Student: Take an oxide electrolyte with oxygen pressure p₁ on one side and a higher pressure p₂ on the other. On open circuit no current flows, so I would call that equilibrium and write down the Nernst emf. Why should a few electrons in the oxide change it?

Lecturer: Open circuit makes the sum of the currents vanish. If ions and electrons both move, their currents can cancel while neither is zero. Oxygen then passes through the oxide, and the cell is out of equilibrium. We can find its emf from five premises.

First, the electrolyte is a slab at uniform temperature T, in a steady state, with transport along x. Electrode 1, at pressure p₁, is at x = 0. Electrode 2, at p₂ > p₁, is at x = L.

Second, the mobile carriers are oxide ions, which move by way of vacancies, and conduction electrons. The cations are fixed and there are no holes. Each carrier flows in proportion to the gradient of its own electrochemical potential, with no cross terms.

Third, the reaction ½O₂ + 2e⁻ ⇌ O²⁻ is in equilibrium at each point, and oxygen gas is ideal.

Fourth, the oxide is locally neutral, its defects mix ideally and their mobilities are constant. A uniform dopant fixes the vacancy concentration, and the electrons are non-degenerate and far fewer than the vacancies.

Fifth, the electrodes are reversible and hold their pressures at the two faces while oxygen passes. Electrons are in equilibrium between each face and its lead, and both leads are of the same metal at the same temperature.

Student: I object to the third. There is no gas inside a dense solid, so what does a pressure mean there?

Lecturer: It labels a chemical potential. Let ηᵢ and ηₑ be the molar electrochemical potentials of the oxide ions and the electrons. The equilibrium condition defines the local chemical potential μ of O₂, and μ defines p:

ηᵢ = ½μ + 2ηₑ,  μ = μ° + RT ln(p/p°).  (1)

Here R is the gas constant and μ° is the value of μ at the standard pressure p°. So p is the pressure of the gas that would be in equilibrium with the solid at that point.

Student: Then how does that pressure control the electrons?

Lecturer: Through the vacancies. Model the electrolyte as zirconia in which Ca²⁺ replaces Zr⁴⁺ at a molar concentration c. Each calcium carries an effective charge of −2 and each oxygen vacancy one of +2. With vacancy concentration v and electron concentration n, neutrality reads 2v = 2c + n. The fourth premise, n ≪ v, reduces this to v = c.

Now read the reaction of the third premise backwards: a lattice oxygen leaves as ½O₂, and a vacancy and two electrons stay behind. If N is the concentration of oxygen sites, the law of mass action gives

v n² (p/p°)^(1/2)/(N − v) = K(T).  (2)

With v fixed, n² is proportional to p^(−1/2), so n is proportional to p^(−1/4).

Write F for the Faraday constant, and bᵥ and bₑ for the mobilities of vacancies and electrons. The ionic conductivity σᵢ = 2Fvbᵥ is independent of p, whereas the electronic conductivity σₑ = Fnbₑ varies as p^(−1/4). The two are therefore equal at one pressure, which we call pₙ. Then σₑ = σᵢ(pₙ/p)^(1/4), and the ionic transference number is

t = σᵢ/(σᵢ + σₑ) = 1/[1 + (pₙ/p)^(1/4)].  (3)

Student: Fine. So I multiply the Nernst emf by t and I am done.

Lecturer: At which pressure would you take t? It changes from one face to the other, and the transport equations have to decide how it is averaged. By the second premise, a carrier of charge number z, conductivity σ and electrochemical potential η carries the electric current density −(σ/zF) dη/dx, counted positive along +x. With z = −2 for the ions and z = −1 for the electrons,

jᵢ = (σᵢ/2F) dηᵢ/dx,  jₑ = (σₑ/F) dηₑ/dx.  (4)

Differentiate the first relation in (1) and use it to remove ηᵢ:

jᵢ = (σᵢ/F)[dηₑ/dx + ¼ dμ/dx].  (5)

In a steady state the total current is the same at every x, and on open circuit it is zero. Setting jᵢ + jₑ = 0 gives

(σᵢ + σₑ) dηₑ/dx + ¼σᵢ dμ/dx = 0,

and division by σᵢ + σₑ leaves

dηₑ/dx = −¼ t dμ/dx.  (6)

Student: You have not mentioned the electric field, or the potential steps at the contacts. How can you get a voltage without them?

Lecturer: They are contained in ηₑ. In a lead at electric potential φ, ηₑ = μₑ − Fφ, where μₑ is the chemical potential of the electrons in that metal. By the fifth premise, ηₑ in each lead equals its value at the adjoining face of the oxide, and μₑ is the same in both leads. It cancels in the difference. Define the emf as the potential of lead 2 minus that of lead 1:

E = φ₂ − φ₁ = −[ηₑ(L) − ηₑ(0)]/F.

Integrate (6) across the slab and use dμ = RT d(ln p), which follows from (1):

E = (RT/4F) ∫ t d(ln p), taken from p₁ to p₂.  (7)

This is Wagner's formula. Since t is positive, the electrode at the higher pressure is the positive one. Putting t = 1 gives your Nernst emf,

E₀ = (RT/4F) ln(p₂/p₁).  (8)

So the factor E/E₀ that you wanted is the mean of t over ln p.

Student: But I do not know how p varies with x. Surely I need that profile before I can integrate.

Lecturer: You do not, because t depends on x through p alone, and x has dropped out of (7). Substitute u = (p/pₙ)^(1/4). Then t = u/(1 + u) and d(ln p) = 4 du/u, so

t d(ln p) = 4 du/(1 + u).

This 4 cancels the one in the prefactor of (7). With u₁ and u₂ for the values at the faces,

E = (RT/F) ∫ du/(1 + u) = (RT/F) ln[(1 + u₂)/(1 + u₁)].  (9)

Multiply the numerator and the denominator by pₙ^(1/4), and you have the result:

E = (RT/F) ln[(p₂^(1/4) + pₙ^(1/4))/(p₁^(1/4) + pₙ^(1/4))].  (10)

Student: A prefactor RT/F looks wrong for a molecule that takes four electrons.

Lecturer: The four now sits in the exponents. Let pₙ tend to zero: the logarithm becomes ¼ ln(p₂/p₁), and (8) returns. For finite pₙ, write (8) as E₀ = (RT/F) ln(u₂/u₁) and subtract (9):

E₀ − E = (RT/F) ln[u₂(1 + u₁)/(u₁(1 + u₂))] = (RT/F) ln(t₂/t₁).  (11)

Here t₁ and t₂ are the transference numbers at the faces. Because t rises with p, t₂ exceeds t₁, and the emf falls short of the Nernst value.

We can also bound the shortfall. Since t₂ < 1, the logarithm is less than ln(1/t₁) = ln(1 + 1/u₁), which is less than 1/u₁. Hence

0 < E₀ − E < (RT/F)(pₙ/p₁)^(1/4).

To lower this bound by a factor of ten, you must raise p₁ by four decades.

Student: Go the other way, then. If I keep lowering p₁, the driving force grows without limit. The emf ought to keep growing too, if more slowly.

Lecturer: It grows, but toward a ceiling. As u₁ tends to zero, (9) tends to

Eₛ = (RT/F) ln[1 + (p₂/pₙ)^(1/4)],  (12)

and the remaining gap is

Eₛ − E = (RT/F) ln(1 + u₁) < (RT/F)(p₁/pₙ)^(1/4).  (13)

So the emf saturates when p₁ falls far below pₙ. You can see the same thing by differentiating (7) with respect to its lower limit:

dE/d(ln p₁) = −(RT/4F) t₁.

The response to p₁ is the Nernst response multiplied by t₁. It is halved at p₁ = pₙ and tends to zero with t₁. Moreover, (12) can be written as

Eₛ = (RT/4F) ln(p₂/pₙ) + (RT/F) ln(1 + 1/u₂).

For p₂ ≫ pₙ the last term vanishes, and the saturated cell reads like an ideal cell with pₙ in place of p₁.

Student: Then where does the rest of the driving force go?

Lecturer: It drives the leak. Put (6) into (5):

jᵢ = (σᵢ/4F)(1 − t) dμ/dx.  (14)

Oxygen does not accumulate in a steady state, so jᵢ is independent of x. Integrate over the slab. The term with 1 gives σᵢE₀, and the term with t gives σᵢE, so

jᵢ = σᵢ(E₀ − E)/L.  (15)

This current is positive. The negative ions therefore move from electrode 2 to electrode 1, and the electrons move the opposite way. Each O₂ molecule corresponds to four elementary charges, so the molar flux of O₂ is jᵢ/4F. On the plateau E stays near Eₛ, while E₀ and the leak go on rising.

Student: Then I shall make the slab thicker, reduce the leak and recover the Nernst emf.

Lecturer: You will reduce the leak, but L does not appear in (10). By (15) the current falls as 1/L, while the ionic resistance per unit area, L/σᵢ, rises as L. Their product is the shortfall E₀ − E, and it does not change.

Student: One more objection. As p₁ tends to zero, (2) makes n grow without limit. That breaks your fourth premise, and you need that very limit for the plateau.

Lecturer: It does restrict the range. The ratio of the conductivities is σₑ/σᵢ = nbₑ/(2vbᵥ) = 1/u, so

n/v = 2bᵥ/(bₑu).  (16)

By (14), with jᵢ positive, p rises steadily from x = 0 to x = L, so n/v is largest at electrode 1. The fourth premise thus requires u₁ ≫ 2bᵥ/bₑ. The plateau is compatible with n ≪ v when

2bᵥ/bₑ ≪ (p₁/pₙ)^(1/4) ≪ 1,

and such a window exists if the electrons are much more mobile than the vacancies. They can then carry most of the conductivity while remaining few. Read Eₛ as the value that E approaches within this window, at the distance given by (13), provided the electrons also remain non-degenerate.

Student: How is p₁ fixed, and what mistake do I make if I ignore all this?

Lecturer: Let electrode 1 be a mixture of Nb and NbO, modelled as two pure stoichiometric solids of unit activity that do not react with the electrolyte. Equilibrium of Nb + ½O₂ ⇌ NbO relates p₁ to the standard Gibbs energy of formation ΔG° per mole of NbO:

ΔG° = ½RT ln(p₁/p°).  (17)

If you read the emf with the Nernst formula, you infer the apparent pressure p* = p₂ exp(−4FE/RT). Inserting E from (11) gives

p*/p₁ = (t₂/t₁)⁴.

Putting p* into (17) then gives an apparent Gibbs energy ΔG*, with

ΔG* − ΔG° = 2RT ln(t₂/t₁) = 2F(E₀ − E).  (18)

This is positive, so the oxide seems less stable than it is. If you know pₙ, you can avoid the error by solving (9) for u₁:

u₁ = (1 + u₂) exp(−FE/RT) − 1,  p₁ = pₙu₁⁴.  (19)

Student: Show me the sizes for that cell.

Lecturer: Take T = 1300 K, p° = 100 kPa and a slab 1 mm thick. Electrode 2 is in a process gas of oxygen in argon, with p₂ = 1 kPa. For the model of calcia-stabilised zirconia, assume pₙ = 1 × 10⁻²¹ Pa, σᵢ = 1 S/m and a mobility ratio bₑ/bᵥ = 1000. For the model Nb/NbO electrode, assume ΔG° = −300 kJ/mol. The results rest on these four assumed parameters, so they belong to the model and not to the real materials.

Equation (17) gives p₁ = 7.80 × 10⁻²⁰ Pa, so u₁ = 2.97 and u₂ = 1.00 × 10⁶. The transference number is t₁ = 0.748 at the Nb/NbO face, and it falls short of unity by 1.0 × 10⁻⁶ at the gas face. By (16), n/v is at most 6.7 × 10⁻⁴, which meets the condition n ≪ v.

With RT/F = 112.0 mV, the Nernst emf (8) is E₀ = 1.4257 V, whereas (10) gives

E = 1.3932 V.

The shortfall is 32.5 mV. By (15) it drives an ionic current density of 32.5 A/m², which is an O₂ flux of 8.42 × 10⁻⁵ mol/(m² s). The ceiling (12) is Eₛ = 1.5477 V, so the cell is still 155 mV below saturation.

The emf bends away from the Nernst line as p₁ falls through pₙ, and then levels off toward Eₛ. The plot shows (10) and (8) against p₁, with T = 1300 K, p₂ = 1 kPa and the assumed pₙ = 1 × 10⁻²¹ Pa held fixed. Our Nb/NbO electrode lies near the start of the bend, where the gap E₀ − E that drives the leak has begun to open.

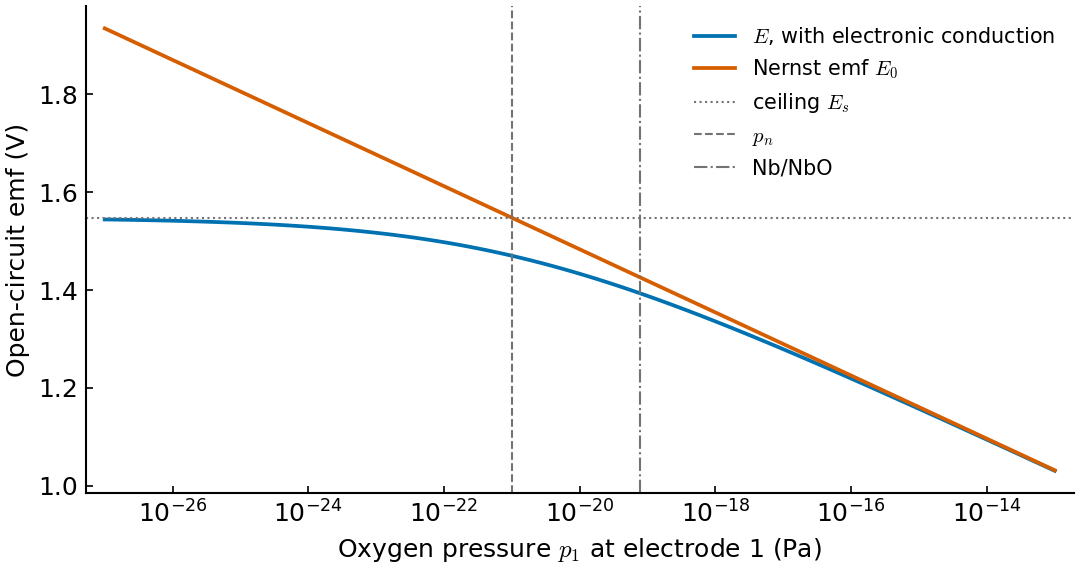

Student: Here p₁ is 78 times pₙ, and E/E₀ is 0.977. That looks close to ideal.

Lecturer: That ratio is the mean of t over the whole range of ln p. The error in the pressure depends on the values at the two faces, and on the fourth power of their ratio. The Nernst reading gives p* = 2.49 × 10⁻¹⁹ Pa, too high by a factor of 3.19. It gives ΔG* = -293.7 kJ/mol, which is 6.3 kJ/mol above the value we put in. The same emf, read with (19), returns p₁ = 7.80 × 10⁻²⁰ Pa and with it the assumed ΔG°.